Ballistic deficit to second order

The claim

Student: The detector delivers the same charge Q whether the collection is fast or slow. Why should the height of the shaped pulse depend on the collection time?

Lecturer: Because the responses to the early and the late parts of the charge peak at different moments. Take the preamplifier and the shaper together as a linear, time-invariant system. Let h(t) be its response to a charge that arrives all at once at t = 0, which is a step in charge and an impulse in current. It vanishes for t < 0, and we scale it so that its maximum, reached at the time t₀, equals 1.

Write the detector current at time s as Q p(s), where p is non-negative, vanishes outside 0 ≤ s ≤ T and has integral 1. By superposition the output per unit charge is

V(t) = ∫₀ᵀ p(s) h(t − s) ds.   (1)

This is a weighted mean of values of h, none of which exceeds 1, so V cannot exceed 1. The ballistic deficit is the fractional loss of peak height,

δ = 1 − max V.

For a rectangular pulse p = 1/T, and V(t) is the area under h in the window from t − T to t, divided by T.

Student: The window has width T, so I would expect a loss proportional to T.

Lecturer: For a rounded peak the loss is of second order. With κ = |h″(t₀)|, the claim for the rectangular pulse is

δ ≃ κT²/24.   (2)

The sign ≃ means that the ratio of the two sides tends to 1 as T → 0 with h held fixed. In the same limit, O(Tⁿ) will mean a term bounded by a constant times Tⁿ.

First derivation: moments of the current

Lecturer: Suppose that h is continuous and that, outside any neighbourhood of t₀, it stays below 1 by a finite margin. Suppose also that near t₀ it has four continuous derivatives, with h′(t₀) = 0 and h″(t₀) = −κ < 0. We shall expand h about t₀ inside the integral (1).

Student: You cannot expand about t₀ until you know that the output peaks near there.

Lecturer: Then we locate the peak first. Since h″(t₀) is negative, there is a neighbourhood in which h rises before t₀ and falls after it. Take T small compared with this neighbourhood. A window that is not wholly inside it then lies a finite distance from t₀ and gives a V below 1 by a finite margin. A window that covers t₀ gives a V that tends to 1 as T → 0. So the best window lies inside the neighbourhood.

If that window lay wholly before t₀, moving it later would raise every value of h in (1). If it lay wholly after t₀, moving it earlier would do the same. The best window therefore contains t₀, and every argument t − s that occurs in it is within T of t₀.

For such arguments Taylor's theorem gives

h(t₀ + z) = 1 − κz²/2 + r(z),   |r(z)| ≤ MT³/6,

where M bounds |h‴| in the neighbourhood. Let ⟨…⟩ denote an average with weight p. The current has a mean arrival time μ = ⟨s⟩ and a variance σ² = ⟨(s − μ)²⟩. Write the observation time as t = t₀ + μ + ε, so that z = ε − (s − μ). The cross term in z² averages to zero, which leaves ⟨z²⟩ = ε² + σ². Hence

V = 1 − κσ²/2 − κε²/2 + ⟨r⟩.   (3)

The choice ε = 0 shows that the maximum is at least 1 − κσ²/2 − MT³/6. The term in ε² cannot be positive, so the maximum is at most 1 − κσ²/2 + MT³/6. Therefore

δ = κσ²/2 + O(T³).   (4)

For the rectangle μ = T/2 and

σ² = (1/T) ∫₀ᵀ (s − T/2)² ds = T²/12,

and (4) becomes δ ≃ κT²/24.

Student: Where did my first-order term go?

Lecturer: Into the time of the peak. To first order the finite collection delays the output by μ, and a delay leaves the height unchanged. The height is lost through the spread of the arrival times about their mean.

Student: But h need not be symmetric about its peak. If it rises faster than it falls, the best window is off centre, and that could add a term in T³.

Lecturer: For the rectangle we can compute the displacement. Let m = t − T/2 = t₀ + ε be the centre of the window, and expand h about m. The odd powers cancel over the symmetric window, so

V = h(m) + T²h″(m)/24 + O(T⁴).   (5)

The slope of V is the difference of h between the two ends of the window, divided by T:

dV/dt = [h(m + T/2) − h(m − T/2)]/T = h′(m) + T²h‴(m)/24 + O(T³).

At the peak this vanishes. We have h′(m) = −κε + O(ε²), and we already know that |ε| ≤ T/2. The condition first forces ε = O(T²), and then gives

ε = h‴(t₀)T²/(24κ) + O(T³).   (6)

Put this into (5). The first term is 1 − O(ε²), which is 1 + O(T⁴). In the second, h″(m) = −κ + O(T²). So the displacement changes the height in fourth order, and

δ = κT²/24 + O(T⁴).   (7)

Second derivation: horizontal slices

Student: All of that rests on expanding under the integral. Can you find the best window without expanding anything?

Lecturer: Yes, by comparing areas. Start afresh, with a rectangular current and different premises for h. Let h be continuous, rise strictly from 0 at t = 0 to 1 at t₀, and then fall strictly towards 0 as t → ∞. We ask for no derivatives at this stage.

Measure the depth y downward from the peak, with 0 < y < 1. The times at which h ≥ 1 − y form a single interval, which I call the chord at depth y. Call its length w(y). The chords are nested, each containing all the shallower ones, and w increases continuously from 0 without bound.

Now cut the area under h inside a window of length T into horizontal strips. The strip at depth y has thickness dy, and its length is the overlap of the window with the chord at that depth. An overlap cannot be longer than either of the two intervals. For every position of the window, then,

T V(t) ≤ ∫₀¹ min(w(y), T) dy.

Student: That is an upper bound. Each strip might need a different position of the window to reach it.

Lecturer: The nesting lets one position serve them all. Let D be the depth at which the chord has length T, so that w(D) = T, and choose the window to coincide with that chord. Every shallower chord lies inside the window, and its overlap is w(y). Every deeper chord contains the window, and its overlap is T. The bound is reached in all strips at once, so

T max V = ∫₀ᴰ w(y) dy + T(1 − D).

Divide by T and subtract from 1:

δ = ∫₀ᴰ [1 − w(y)/T] dy,   with w(D) = T.   (8)

No approximation has been made, and (8) holds for every T. It comes with a rule for the peak: the output is largest when h has equal values at the two ends of the window.

Student: There is no κ in (8).

Lecturer: It enters through the lengths of the short chords. Add the premise that the top is rounded, meaning that the ratio of 1 − h(t₀ + z) to κz²/2 tends to 1 as z → 0. This is so whenever h″(t₀) exists and equals −κ < 0. The ends of a shallow chord then lie at z ≃ ±√(2y/κ), which gives

w(y) ≃ √(8y/κ),   D ≃ κT²/8.

Over the range 0 < y ≤ D, the relative error in w is bounded by a number that tends to zero with T. We may therefore replace w(y)/T by √(y/D) under the integral, and

δ ≃ ∫₀ᴰ [1 − √(y/D)] dy = D − 2D/3 = D/3 ≃ κT²/24.

Student: Is this the first derivation in disguise?

Lecturer: It uses none of the steps from (3) to (7). There we approximated h, averaged over arrival times and maximised last, and the 24 arose as the 2 of Taylor's theorem times the 12 of the variance. Here we maximised first and approximated last. The 24 is the 8 that relates a parabola's depth to its chord, times the 3 from the area between the parabola and its tangent at the top.

The second route also covers peaks that the first excludes. Suppose that near the top 1 − h behaves as c|z|ⁿ, with positive c and n. Then w ≃ 2(y/c)^(1/n) and D ≃ c(T/2)ⁿ, so w/T becomes (y/D)^(1/n), and (8) gives

δ ≃ D/(n + 1) ≃ c(T/2)ⁿ/(n + 1).   (9)

With n = 2 and c = κ/2 this is (2) again. A cusp, n = 1, gives δ ≃ cT/4, which is the first-order loss you expected. A quartic top, n = 4, has κ = 0 and gives δ ≃ cT⁴/80.

The CR-RC shaper

Student: I still have to turn κ into a shaping time.

Lecturer: Take an ideal integrating preamplifier, followed by one high-pass and one low-pass stage that do not load each other and have the same time constant τ. This τ is what I call the shaping time. With λ as the Laplace variable, the two stages have the transfer function λτ/(1 + λτ)². A unit step, with transform 1/λ, produces τ/(1 + λτ)², which is the transform of (t/τ) e^(−t/τ). That function peaks at t₀ = τ with height 1/e, so for t ≥ 0 the normalised response is

h(t) = (t/τ) e^(1 − t/τ).

Its derivatives are

h′ = (1 − t/τ) e^(1 − t/τ)/τ,
h″ = (t/τ − 2) e^(1 − t/τ)/τ²,
h‴ = (3 − t/τ) e^(1 − t/τ)/τ³.

At the peak κ = 1/τ² and h‴ = 2/τ³. Equations (2) and (6) become

δ ≃ T²/(24τ²),   ε ≃ T²/(12τ).   (10)

Student: This h has a kink at t = 0. And a limit as T → 0 does not tell me the error at the T that I have.

Lecturer: The kink violates neither set of premises, since h is continuous there and the derivatives are needed near t₀. For the error, use the rule of equal end values. Measure time in units of τ, put x = T/τ, and let the best window run from a to a + x. The rule reads

a e^(−a) = (a + x) e^(−a − x),   so   a = x/(eˣ − 1).

An antiderivative of u e^(1 − u) is −(1 + u) e^(1 − u). The area in the window is therefore

(1 + a) e^(1 − a) − (1 + a + x) e^(1 − a − x) = e^(1 − a)(1 − e^(−x)),

where the rule has cancelled the terms proportional to a and to a + x. Put b = x/2, so that a = b coth b − b and 1 − e^(−x) = 2e^(−b) sinh b. Dividing the area by x gives the closed form

δ = 1 − (sinh b/b) exp(1 − b coth b).   (11)

To expand it, use

ln(sinh b/b) = b²/6 − b⁴/180 + O(b⁶),
1 − b coth b = −b²/3 + b⁴/45 + O(b⁶).

Their sum is ln(1 − δ) = −x²/24 + x⁴/960 + O(x⁶), and exponentiating gives

δ = (x²/24)(1 − 11x²/240) + O(x⁶).   (12)

The first term confirms (10), and the absence of x³ confirms (7). For small x the second-order formula overestimates the deficit by the fraction 11x²/240, so the condition for using it with this shaper is T ≪ τ.

Compare the exact deficit (11) with the second-order formula (10) and the series (12), plotted against x = T/τ for a rectangular current and the CR-RC shaper. The three curves merge at small x; as x grows, (10) rises above the exact curve, while (12) stays closer and falls below it. The second-order value is too high by 4.6 % of the deficit itself at T = τ, and by 42 % at T = 3τ.

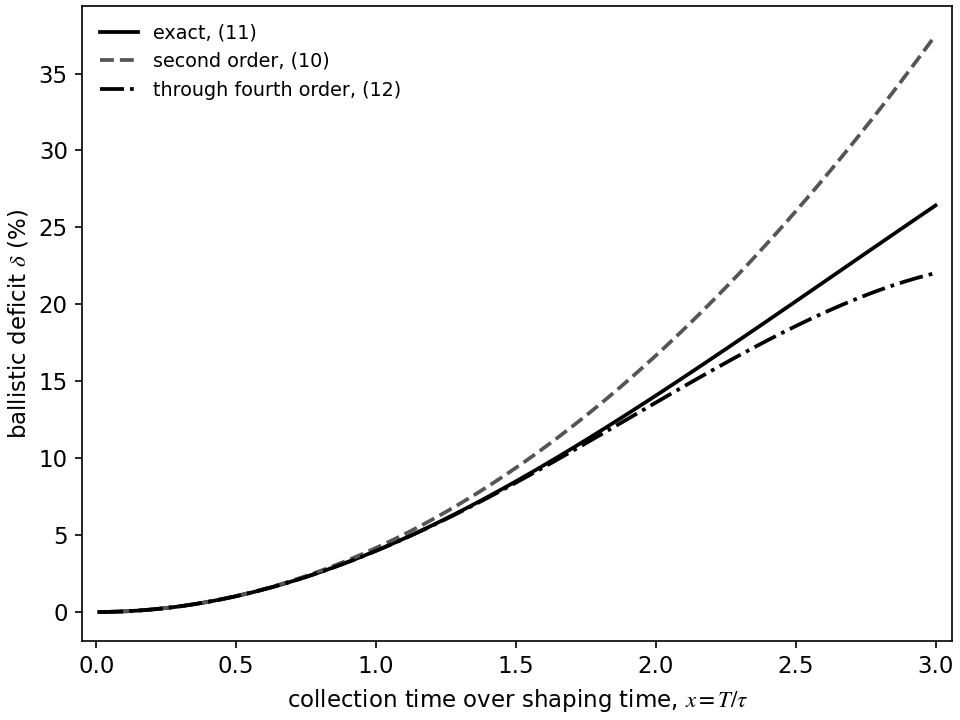

Student: What does that give for a thick germanium detector?

Lecturer: Take a collection time T = 200 ns and a shaping time τ = 1000 ns, and model the current as a rectangle. The numbers belong to that model, in which the material enters through T alone. Then x = 0.20, and (10) gives a deficit of 0.1667 %, against 0.1664 % from (11). The second-order value is too high by 0.18 % of the deficit itself. The output peaks at τ(a + x) = 1103.3 ns, which is 3.33 ns later than τ + T/2; the estimate in (10) for that displacement is 3.33 ns.

Student: Then I can raise the gain by that fraction and forget about it.

Lecturer: One gain factor corrects one duration. Assume that a second group of events deposits the same charge but is collected in T₁ = 100 ns. To second order the two groups differ in height by (T² − T₁²)/(24τ²), here 0.125 % of the full height, and a common gain factor leaves their ratio unchanged. A longer shaping time reduces both deficits as 1/τ². For a target deficit of 0.1 % at T = 200 ns, solving (10) for the shaping time gives τ = T/√(24δ) = 1291 ns.

What each route assumes

Student: The routes agree, but they might share a premise that I cannot meet. What do both need?

Lecturer: Both start from (1), so both need a linear, time-invariant chain. Both compare equal charges, so charge that is never collected is no part of δ. Both need h normalised to unit peak; for a response g of any other height, κ is |g″(t₀)|/g(t₀). To reach (2), both need a rectangular current, a single highest peak with κ > 0, and a window short enough to stay on its parabolic top.

Both also take the height at the maximum of the output, wherever that falls. If you sample at the fixed time t₀ instead, then ε = −T/2 in (3), and the loss to second order is

(κ/2)(T²/12 + T²/4) = κT²/6,

which is four times the deficit in (2).

Student: What does the first route need beyond that?

Lecturer: It needs smoothness near the peak: three continuous derivatives for (4), and four for the remainder in (7). Far from the peak it needs h to be continuous and to stay below 1 by a margin, so it allows undershoot and lower side peaks.

Up to (4) it does not use the rectangular shape, and it covers any non-negative current of duration T. For a current that falls linearly to zero, p = 2(1 − s/T)/T, we have μ = T/3 and σ² = T²/18, so δ ≃ κT²/36. With our T and τ that is 0.111 %, while maximising (1) numerically gives 0.113 %. The step from (4) to (7) used the symmetry of the rectangle, so for this ramp the remainder is the O(T³) of (4).

Student: And the second route?

Lecturer: It needs the rectangle from the start, because equal weights are what turn V into a plain area. It also restricts the whole shape of h, which we took to be non-negative with a single hump, so that the slices are nested intervals. In return, (8) needs no derivative and no small T. The curvature enters at the last step, where the premise of a rounded top gives the leading term κT²/24 but no order for the remainder. If that premise is replaced by a top of the form 1 − c|z|ⁿ, equation (8) still holds and the deficit follows (9).